\section*{Question: conversion in a tube when the deposition makes extra gas}

I feed undiluted germane into a hot-wall tube held at constant temperature and pressure. Germanium deposits on the wall by
\begin{equation}
\mathrm{GeH_4(g)} \rightarrow \mathrm{Ge(s)} + 2\,\mathrm{H_2(g)} ,
\end{equation}
with a rate that is first order in germane. I wrote the balance as $Q\,dc/da=-k_s c$, where $a$ is the wall area passed by the gas, kept the volume flow $Q$ at its inlet value, and got $X=1-\exp(-k_sA/Q_{\mathrm{in}})$ for the converted fraction. But each germane molecule that reacts leaves two hydrogen molecules behind, so $Q$ must grow along the tube. What is the correct relation between $X$ and $k_sA/Q_{\mathrm{in}}$, and what does it become when little germane is consumed? A worked example would help.

\section*{Answer}

With $\varepsilon$ the relative change of gas volume at full conversion and $\mathrm{Da}=k_sA/Q_{\mathrm{in}}$, the relation is
\begin{equation}
(1+\varepsilon)\ln\frac{1}{1-X}-\varepsilon X=\mathrm{Da},
\label{eq:main}
\end{equation}
and your feed has $\varepsilon=1$. The derivation balances the molar flow of germane and expresses the concentration through the conversion.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The reactor is in steady state. The deposit is thin enough for the tube dimensions to stay fixed.
\item The gas moves in plug flow: composition and velocity are uniform over each cross-section, and axial diffusion is left out. The concentration at the wall therefore equals that in the bulk of the same cross-section.
\item Temperature $T$ and pressure $p$ are the same everywhere in the tube, and the gas is ideal.
\item The precursor reacts at the wall alone. The molar amount consumed per unit wall area and time is $j=k_sc$, where $c$ is the molar concentration of precursor and $k_s$, a velocity, is the same on the whole wall.
\item Each precursor molecule consumed returns $\nu$ gas molecules to the stream. The rest of the feed, if there is any, is inert.
\end{enumerate}

The coordinate $a$ is the wall area between the inlet and the cross-section considered. It runs from $0$ to the total area $A$. The molar flow of precursor is $F(a)$, with $F(0)=F_{\mathrm{in}}$, and the conversion is
\begin{equation}
X(a)=\frac{F_{\mathrm{in}}-F(a)}{F_{\mathrm{in}}},
\qquad\text{so}\qquad F=F_{\mathrm{in}}(1-X).
\label{eq:conv}
\end{equation}
In equation \eqref{eq:main}, $X$ stands for the outlet value $X(A)$. All volume flows, $Q_{\mathrm{in}}$ included, are taken at the temperature and pressure of the tube.

\subsection*{2. How the volume flow depends on conversion}

Let $y$ be the mole fraction of precursor in the feed, so that the total molar flow at the inlet is $F_{\mathrm{in}}/y$. At conversion $X$ the stream has lost $F_{\mathrm{in}}X$ of precursor and gained $\nu F_{\mathrm{in}}X$ of gaseous product. The total molar flow is then
\begin{equation}
F_{\mathrm{tot}}=\frac{F_{\mathrm{in}}}{y}+(\nu-1)F_{\mathrm{in}}X
=\frac{F_{\mathrm{in}}}{y}\bigl[1+y(\nu-1)X\bigr].
\end{equation}
For an ideal gas $Q=F_{\mathrm{tot}}RT/p$. Since $T$ and $p$ are constant, $Q$ is proportional to $F_{\mathrm{tot}}$, and
\begin{equation}
Q=Q_{\mathrm{in}}(1+\varepsilon X),\qquad \varepsilon=y(\nu-1).
\label{eq:Q}
\end{equation}
Setting $X=1$ shows that $\varepsilon$ is the relative volume change at full conversion. For undiluted germane $y=1$ and $\nu=2$, which gives $\varepsilon=1$: the volume flow would double if all the germane reacted.

Because $\nu\ge 0$ and $0<y\le 1$, $\varepsilon$ cannot lie below $-1$. I take $\varepsilon>-1$ from here on, which leaves out an undiluted precursor without gaseous products. Then $1+\varepsilon X>0$ for every $X$ between 0 and 1.

The concentration is the molar flow divided by the volume flow. Equations \eqref{eq:conv} and \eqref{eq:Q} give
\begin{equation}
c=\frac{F}{Q}=c_{\mathrm{in}}\,\frac{1-X}{1+\varepsilon X},
\qquad c_{\mathrm{in}}=\frac{F_{\mathrm{in}}}{Q_{\mathrm{in}}}.
\label{eq:c}
\end{equation}
The numerator describes depletion, the denominator dilution by the additional gas.

\subsection*{3. The balance on a slice of the tube}

Consider the slice between $a$ and $a+\delta a$. In steady state the precursor that enters with the gas either leaves with the gas or reacts at the wall:
\begin{equation}
F(a)-F(a+\delta a)=\int_a^{a+\delta a}k_s\,c(a')\,da'.
\end{equation}
Dividing by $\delta a$ and letting $\delta a\to 0$ gives
\begin{equation}
\frac{dF}{da}=-k_sc .
\label{eq:balance}
\end{equation}

This is where your balance differs. Since $F=Qc$, the left side contains two terms,
\begin{equation}
\frac{d(Qc)}{da}=Q\frac{dc}{da}+c\frac{dQ}{da},
\end{equation}
and your equation has the first one alone. Inserting a variable $Q$ into it would not be enough. From \eqref{eq:Q} and \eqref{eq:c},
\begin{equation}
Q\frac{dc}{dX}=-F_{\mathrm{in}}\frac{1+\varepsilon}{1+\varepsilon X},
\qquad
c\frac{dQ}{dX}=F_{\mathrm{in}}\frac{\varepsilon(1-X)}{1+\varepsilon X}.
\label{eq:twoterms}
\end{equation}
Their sum is $-F_{\mathrm{in}}$, as $F=F_{\mathrm{in}}(1-X)$ requires. The first term alone differs from this sum whenever $\varepsilon\neq0$ and $X<1$. Part of the fall in concentration comes from dilution, and dilution consumes no germane.

\subsection*{4. Separation and integration}

Put $F=F_{\mathrm{in}}(1-X)$ and \eqref{eq:c} into \eqref{eq:balance}, and divide by $-F_{\mathrm{in}}=-c_{\mathrm{in}}Q_{\mathrm{in}}$:
\begin{equation}
\frac{dX}{da}=\frac{k_s}{Q_{\mathrm{in}}}\,\frac{1-X}{1+\varepsilon X},
\qquad X(0)=0 .
\label{eq:ode}
\end{equation}
The inlet concentration has cancelled, as it must for a first-order reaction at fixed $\varepsilon$ and $Q_{\mathrm{in}}$.

As long as $X<1$, the right side is positive and the variables can be separated:
\begin{equation}
\int_0^{X}\frac{1+\varepsilon x}{1-x}\,dx=\frac{k_s}{Q_{\mathrm{in}}}\int_0^{A}da=\frac{k_sA}{Q_{\mathrm{in}}}=\mathrm{Da}.
\label{eq:sep}
\end{equation}
To integrate the left side, write the numerator as $1+\varepsilon x=(1+\varepsilon)-\varepsilon(1-x)$. Then
\begin{equation}
\frac{1+\varepsilon x}{1-x}=\frac{1+\varepsilon}{1-x}-\varepsilon .
\end{equation}
The first term integrates to $(1+\varepsilon)\ln[1/(1-X)]$ and the second to $-\varepsilon X$. This is equation \eqref{eq:main}.

It remains to show that the relation fixes $X$. Call its left side $G(X)$. On $0\le X<1$,
\begin{equation}
G(0)=0,\qquad G'(X)=\frac{1+\varepsilon X}{1-X}>0,\qquad G(X)\to\infty\ \text{ as } X\to1 .
\end{equation}
So $G$ rises continuously from zero without bound, and each $\mathrm{Da}\ge0$ belongs to one and only one conversion $X<1$. A finite wall area never consumes all the precursor, which also justifies the condition $X<1$ used in the separation.

\subsection*{5. Solving for the conversion}

Equation \eqref{eq:main} gives the wall area for a wanted conversion directly. For the reverse task let $u=1-X$ and $\kappa=\varepsilon/(1+\varepsilon)$, with $\varepsilon\ne0$. Substitution and division by $-(1+\varepsilon)$ give
\begin{equation}
\ln u-\kappa u=-\frac{\mathrm{Da}+\varepsilon}{1+\varepsilon}.
\end{equation}
Exponentiate and multiply by $-\kappa$:
\begin{equation}
(-\kappa u)\,\exp(-\kappa u)=-\kappa\exp\!\left(-\frac{\mathrm{Da}+\varepsilon}{1+\varepsilon}\right).
\end{equation}
The Lambert function $W$ is defined by $W(z)\exp W(z)=z$, so $-\kappa u$ is a value of $W$. Since $0<u\le1$ and $\kappa<1$, we have $-\kappa u>-1$, which selects the principal branch $W_0$. Therefore
\begin{equation}
X=1+\frac{1+\varepsilon}{\varepsilon}\,
W_0\!\left[-\frac{\varepsilon}{1+\varepsilon}\exp\!\left(-\frac{\mathrm{Da}+\varepsilon}{1+\varepsilon}\right)\right].
\label{eq:lambert}
\end{equation}
For undiluted germane this becomes
\begin{equation}
X=1+2\,W_0\!\left[-\tfrac12\exp\!\left(-\frac{1+\mathrm{Da}}{2}\right)\right].
\end{equation}

\subsection*{6. Small Damk\"ohler number}

For $|X|<1$ the logarithm has the series $\ln[1/(1-X)]=X+X^2/2+X^3/3+\dots$. The term $-\varepsilon X$ reduces the linear coefficient from $1+\varepsilon$ to 1, so that
\begin{equation}
\mathrm{Da}=X+\frac{1+\varepsilon}{2}X^2+\frac{1+\varepsilon}{3}X^3+\dots
\label{eq:fwd}
\end{equation}
The function on the right is analytic at $X=0$ and has slope 1 there. By the inverse function theorem $X$ is analytic in $\mathrm{Da}$ near zero, and we may set
\begin{equation}
X=\mathrm{Da}+c_2\,\mathrm{Da}^2+c_3\,\mathrm{Da}^3+\dots
\end{equation}
Inserting this into \eqref{eq:fwd} requires $X^2=\mathrm{Da}^2+2c_2\mathrm{Da}^3+\dots$ and $X^3=\mathrm{Da}^3+\dots$. The coefficients of $\mathrm{Da}^2$ and $\mathrm{Da}^3$ on the right must vanish:
\begin{equation}
c_2+\frac{1+\varepsilon}{2}=0,\qquad
c_3+(1+\varepsilon)c_2+\frac{1+\varepsilon}{3}=0 .
\end{equation}
The first condition gives $c_2=-(1+\varepsilon)/2$. The second then gives
\begin{equation}
c_3=\frac{(1+\varepsilon)^2}{2}-\frac{1+\varepsilon}{3}=\frac{(1+\varepsilon)(1+3\varepsilon)}{6}.
\end{equation}
Hence
\begin{equation}
X=\mathrm{Da}-\frac{1+\varepsilon}{2}\,\mathrm{Da}^2+\frac{(1+\varepsilon)(1+3\varepsilon)}{6}\,\mathrm{Da}^3+\dots
\label{eq:series}
\end{equation}
and for $\varepsilon=1$
\begin{equation}
X=\mathrm{Da}-\mathrm{Da}^2+\tfrac43\,\mathrm{Da}^3+\dots
\end{equation}

The quadratic term has a direct reading. To first order in $X$, equation \eqref{eq:c} is $c/c_{\mathrm{in}}=1-(1+\varepsilon)X$. Of the factor $1+\varepsilon$, the 1 is depletion and the $\varepsilon$ is dilution. For undiluted germane the two lower the concentration equally at this order, so the quadratic term is twice that of a stream with constant volume flow.

\subsection*{7. Comparison with your exponential}

For $\varepsilon=0$ equation \eqref{eq:main} reduces to $\ln[1/(1-X)]=\mathrm{Da}$, which is your result $X_0=1-\exp(-\mathrm{Da})$. For other values, rearrange \eqref{eq:main} as
\begin{equation}
\ln\frac{1}{1-X}=\mathrm{Da}-\varepsilon\left[\ln\frac{1}{1-X}-X\right].
\end{equation}
The bracket equals $X^2/2+X^3/3+\dots$ and is positive for $0<X<1$. With $\varepsilon>0$ the logarithm is therefore smaller than $\mathrm{Da}$, and $X<X_0$ for every $\mathrm{Da}>0$. The additional hydrogen dilutes the germane and also speeds up the gas, which shortens its stay in the tube.

Both curves leave the origin with the same slope, but the one for undiluted germane soon falls below your exponential. They show the outlet conversion against $\mathrm{Da}$, with $\varepsilon=1$ for undiluted germane and $\varepsilon=0$ for constant volume flow. Read horizontally, they show that the growing gas volume raises the $\mathrm{Da}$ needed for a given conversion.

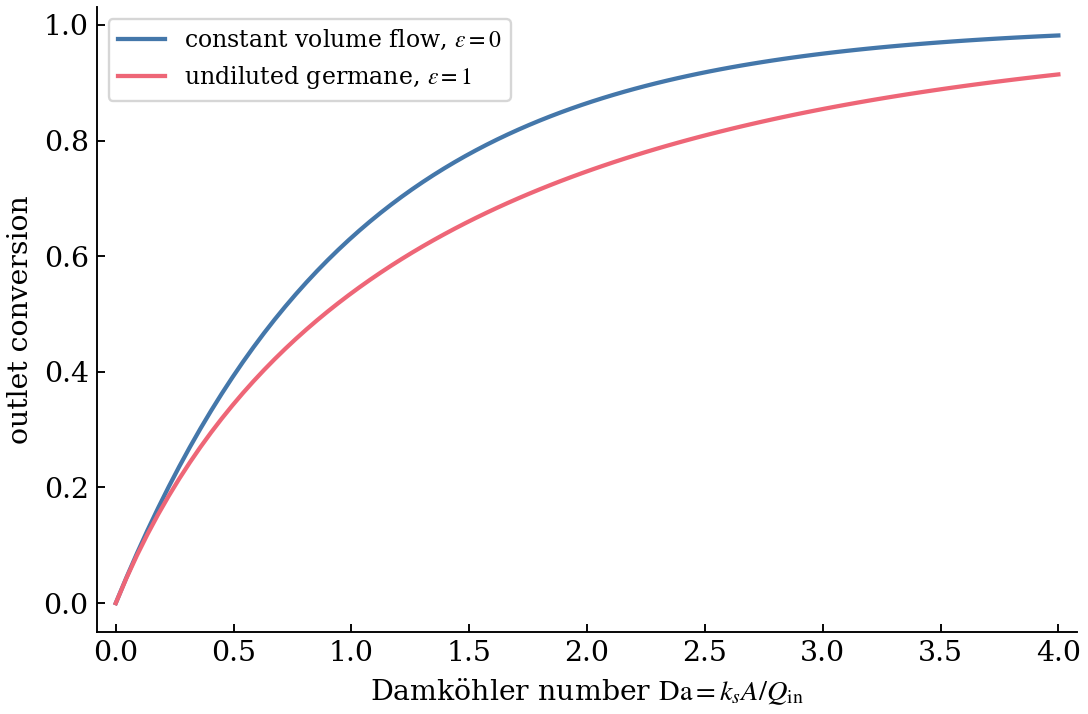

\subsection*{8. Deposition along the wall}

One germanium atom is deposited per germane molecule consumed, so the local deposition rate is
\begin{equation}
j=k_sc_{\mathrm{in}}\,\frac{1-X}{1+\varepsilon X}.
\label{eq:flux}
\end{equation}
Integrating \eqref{eq:balance} over the wall gives $\int_0^A j\,da=F_{\mathrm{in}}X(A)$. Dividing by $A$ and using $F_{\mathrm{in}}=c_{\mathrm{in}}Q_{\mathrm{in}}$ gives the mean rate
\begin{equation}
\bar{j}=\frac{c_{\mathrm{in}}Q_{\mathrm{in}}X(A)}{A}=k_sc_{\mathrm{in}}\,\frac{X(A)}{\mathrm{Da}} .
\label{eq:mean}
\end{equation}

\subsection*{9. Numerical illustration: undiluted germane}

Take a tube of inner radius $r=10$~mm and heated length $L=1$~m at 700~K and 200~Pa. The inlet volume flow, at these conditions, is 800~cm$^3$/s. The rate constant is an assumed model parameter, $k_s=1.2$~cm/s, so the results below are those of the model.

The cylindrical wall has the area
\begin{equation}
A=2\pi rL=628\ \mathrm{cm^2},
\qquad
\mathrm{Da}=\frac{k_sA}{Q_{\mathrm{in}}}=0.942 .
\end{equation}
With $\varepsilon=1$ the outlet conversion solves
\begin{equation}
2\ln\frac{1}{1-X}-X=0.942,
\qquad\text{which gives}\qquad X=0.518 .
\end{equation}
The constant-volume formula would give $X_0=0.610$. The volume flow at the outlet is $Q_{\mathrm{in}}(1+X)=1210$~cm$^3$/s.

The feed is pure germane, so $c_{\mathrm{in}}=p/(RT)=0.0344$~mol/m$^3$. Multiplying $k_sc_{\mathrm{in}}$ by the Avogadro constant gives the deposition rate at the inlet, 248 germanium atoms per nm$^2$ and second. At a distance $z$ from the inlet, $a=2\pi rz$, so the conversion there follows from \eqref{eq:main} with $\mathrm{Da}$ replaced by $\mathrm{Da}\,z/L$. Equation \eqref{eq:flux} then gives the local rate:

\begin{center}
\begin{tabular}{ccc}
$z/L$ & $X$ & Ge atoms per nm$^2$ and second \\
\hline
0 & 0 & 248 \\
1/4 & 0.193 & 168 \\
1/2 & 0.330 & 125 \\
3/4 & 0.435 & 97.8 \\
1 & 0.518 & 78.8 \\
\end{tabular}
\end{center}

At $z/L=1/4$ the series \eqref{eq:series}, cut after the cubic term, gives $X=0.198$, against 0.193 from the full relation. Over the whole wall, equation \eqref{eq:mean} gives a mean rate of 137 atoms per nm$^2$ and second. The outlet rate is 0.317 of the inlet rate: depletion contributes the factor $1-X=0.482$, and dilution by hydrogen the factor $1/(1+X)=0.659$.